# Three-point error estimate and cube-root step control for TR-BDF2: limits and scaling

## Statement

For $du/dt=f(t,u)$, one TR-BDF2 step of length $\Delta t$ uses a fraction $0<\gamma<1$. A trapezoidal stage gives $u_\gamma$ at $t+\gamma\Delta t$, and a BDF2 stage gives $u_1$ at $t+\Delta t$:

$$u_\gamma=u_0+\tfrac{\gamma\Delta t}{2}(f_0+f_\gamma),\qquad u_1=\frac{u_\gamma-(1-\gamma)^2u_0}{\gamma(2-\gamma)}+\frac{1-\gamma}{2-\gamma}\,\Delta t\,f_1 .$$

The local error is $u_1-u(t+\Delta t)$ with $u_0$ exact. For smooth $f$ and $\Delta t\to0$ it equals $C\Delta t^3u'''+O(\Delta t^4)$, and its magnitude is estimated by

$$\eta=2C\Delta t\left|\frac{f_0}{\gamma}-\frac{f_\gamma}{\gamma(1-\gamma)}+\frac{f_1}{1-\gamma}\right|,\qquad C=\frac{3\gamma^2-4\gamma+2}{12(2-\gamma)} .$$

A step is accepted if $\eta\le\mathrm{tol}$. The next trial is $\Delta t_{\rm new}=\Delta t\,(\mathrm{tol}/\eta)^{1/3}$.

For the decay $u'=-u/\tau$, set $z=\Delta t/\tau$ and $\theta=\mathrm{tol}/|u_0|$. With $\gamma=2-\sqrt2$,

$$\frac{\eta}{|u_0|}=\frac{Cz^3}{(1+\gamma z/2)^2},\qquad z_{\rm new}=\left(\frac{\theta}{C}\right)^{1/3}\left(1+\frac{\gamma z}{2}\right)^{2/3}.$$

| Parameter | Small regime | Large regime | Crossover |
|---|---|---|---|
| $z$, estimate $\eta/\lvert u_0\rvert$ | $Cz^3(1-\gamma z)$ | $\frac{\sqrt2}{3}(z-4/\gamma)$ | $z=2/\gamma$ |
| $\theta$, step $z_*$ with $\eta=\mathrm{tol}$ | $p(1+\gamma p/3)$, $p=(\theta/C)^{1/3}$ | $3\theta/\sqrt2+4/\gamma$ | $\theta_x=2\sqrt2/(3\gamma)$ |
| $\gamma$, constant $C$ | $\frac1{12}(1-\frac32\gamma)$ | $\frac1{12}[1-3(1-\gamma)]$ | $\gamma=2/3$ |

Each entry shows the leading term and its first correction. Crossovers are where the leading terms meet; for $\gamma$, whose leading terms coincide, they are where the corrected lines meet.

## Proof of the estimate

The trapezoidal stage has error $\gamma^3\Delta t^3u'''/12$. Inserting it and the Taylor series of $u$ into the BDF2 stage gives the coefficient of $\Delta t^3u'''$:

$$\frac{1}{\gamma(2-\gamma)}\left(\frac{\gamma^3}{6}+\frac{\gamma^3}{12}\right)+\frac{1-\gamma}{2(2-\gamma)}-\frac16=C .$$

The bracket in $\eta$ is $\Delta t^2$ times the second divided difference of $f$ at the three points, hence $\Delta t^2u'''/2+O(\Delta t^3)$. Multiplication by $2C\Delta t$ gives the leading error. Since $\eta\propto\Delta t^3$ at this order, setting the new estimate equal to tol gives the cube root.

## The fraction $\gamma$

Differentiation gives

$$\frac{dC}{d\gamma}=-\frac{\gamma^2-4\gamma+2}{4(2-\gamma)^2},$$

which changes from negative to positive at $\gamma=2-\sqrt2$, its one zero in the interval. There $C$ has its minimum, $C=\gamma^2/(6\sqrt2)=$ 0.0404. Expansion about the two ends gives the last table row. Both lines vanish at $\gamma=2/3$, whereas $C=1/24$ there. All further results use $\gamma=2-\sqrt2$.

## Dimensional analysis and step length

The quantities $\Delta t,\tau,u_0,\mathrm{tol},\gamma$ contain two units, that of time and that of $u$. They therefore form three groups: $z$, $\theta$ and $\gamma$.

With $w=\gamma z/2$, the two stages give

$$\frac{u_\gamma}{u_0}=\frac{1-w}{1+w},\qquad \frac{u_1}{u_0}=\frac{1-\sqrt2\,w}{(1+w)^2}.$$

In the three-point bracket the terms of order $w^0$ and $w^1$ in the common numerator cancel. What remains is $\sqrt2\,w^2/[\gamma(1-\gamma)(1+w)^2]$, which yields the stated $\eta$. Its expansions give the first table row.

The actual error magnitude is $\delta=|e^{-z}-u_1/u_0|$. Its limits are

$$\delta=Cz^3\left(1-\frac{20-9\sqrt2}{8}z+\dots\right)\ (z\to0),\qquad \delta\to\frac{2+2\sqrt2}{z}\ (z\to\infty).$$

Thus $\eta/(|u_0|\delta)$ starts as $1+(4-\sqrt2)z/8$ and grows as $\gamma z^2/6$. These leading forms, 1 and $\gamma z^2/6$, meet at $z=\sqrt{6/\gamma}=$ 3.20. For long steps the estimate grows while the error decays, so the control rejects steps whose error meets the tolerance.

| $z$ | $\eta/\lvert u_0\rvert$ | $\delta$ | ratio |
|---|---|---|---|
| 0.1 | 3.82 × 10⁻⁵ | 3.70 × 10⁻⁵ | 1.03 |
| 1 | 0.0242 | 0.0174 | 1.39 |
| 10 | 2.62 | 0.204 | 12.9 |
| 100 | 44.1 | 0.0441 | 1000 |

## Tolerance and convergence of the control

Repeat trials from the same $u_0$. The rule maps $\ln z$ to $\ln z_{\rm new}$ with slope

$$\frac{d\ln z_{\rm new}}{d\ln z}=\frac23\,\frac{w}{1+w}<\frac23 .$$

It is a contraction, so the trials converge from any positive $z$ to one fixed point $z_*$, where $\eta=\mathrm{tol}$. For $z_*\to0$ the slope vanishes. For $z_*\to\infty$ it tends to $2/3$, and each trial leaves two thirds of the logarithmic deviation.

Iterating the fixed-point equation for small $\theta$, and inverting the long-step form of $\eta$ for large $\theta$, gives the second table row. The leading terms meet at $\theta_x=$ 1.61, a tolerance larger than the amplitude itself.

With fixed tol and the exact decay as amplitude, $\theta(t)=\theta(0)e^{t/\tau}$. The step $z_*$ then grows as $e^{t/(3\tau)}$ for $\theta\ll\theta_x$ and as $e^{t/\tau}$ for $\theta\gg\theta_x$. The crossover time is $t_x=\tau\ln[\theta_x/\theta(0)]$.

## GaAs photoconductor after the pulse

Take a uniform, electrically open slab. The pulse has left a constant pair density, assumed to be 10¹⁵ cm⁻³, and the sum of electron and hole mobilities is assumed to be 5000 cm²/(V s). Zero total current means $\varepsilon_r\varepsilon_0\,dE/dt+qn\mu E=0$, so the field decays with

$$\tau=\frac{\varepsilon_r\varepsilon_0}{qn\mu}.$$

With $\varepsilon_r=$ 12.87 (compiled value at 300 K, Rakita 2019), the model has $\tau=$ 1.42 ps. For an initial field of 1000 V/cm and a tolerance of 0.1 V/cm:

- the first converged step is $z_*=$ 0.139, or 0.198 ps;
- the crossover to the linear tolerance law comes at $t_x=$ 13.8 ps.

## The pulse as a second time scale

Let the generation rate be Gaussian, with full width at half maximum $t_p=$ 100 fs and standard deviation $s=t_p/(2\sqrt{2\ln2})=$ 42.5 fs. The density obeys $dn/dt=G(t)$ and gains $N$ in total. This adds the group $y=\Delta t/s$.

Place the pulse centre midway between the start and intermediate points of a step. Then $f_0=f_\gamma$, and

$$\frac{\eta}{N}=\frac{2Cy}{(1-\gamma)\sqrt{2\pi}}\left[e^{-\gamma^2y^2/8}-e^{-(1-\gamma/2)^2y^2/2}\right].$$

For $y\to0$ this is $Cy^3/\sqrt{2\pi}$, the leading error. For $y\to\infty$ it vanishes, because all three samples miss the pulse, while the actual error tends to $N$. The turnover, at the maximum of $\eta$, lies at $y=$ 3.88, or 165 fs.

For a density tolerance equal to the same fraction of $N$ as the field tolerance is of the initial field, $\eta$ meets the tolerance at two lengths:

- at 7.81 fs, on the small-step side;
- at $\Delta t_h=$ 627 fs, beyond the maximum. This step is accepted although it loses 99.96 percent of $N$.

The field-decay control reaches $\Delta t_h$ at 4.70 ps. From then on, its step is long enough for a second, equal pulse to pass undetected in the stated position.

The estimate $\eta/N$ turns over at 165 fs and falls back through the tolerance at $\Delta t_h$, while the actual error keeps rising towards $N$. Both are plotted against the step length for a single pulse with $t_p=$ 100 fs, centred midway between the start and intermediate points of the step, with $\gamma=2-\sqrt2$. The horizontal line marks the density tolerance, 1 × 10⁻⁴ of $N$.

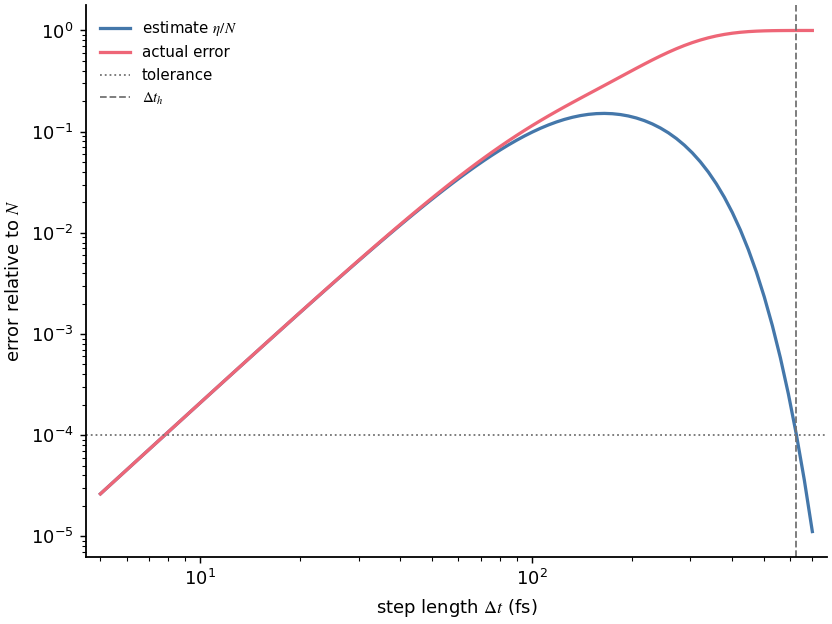

A step that starts at the pulse centre removes this failure: for large $y$ its estimate is $\eta/N\to2Cy/(\gamma\sqrt{2\pi})$, which grows with the step. At $\Delta t_h$ this expression equals 0.813, above the tolerance, and the step is rejected.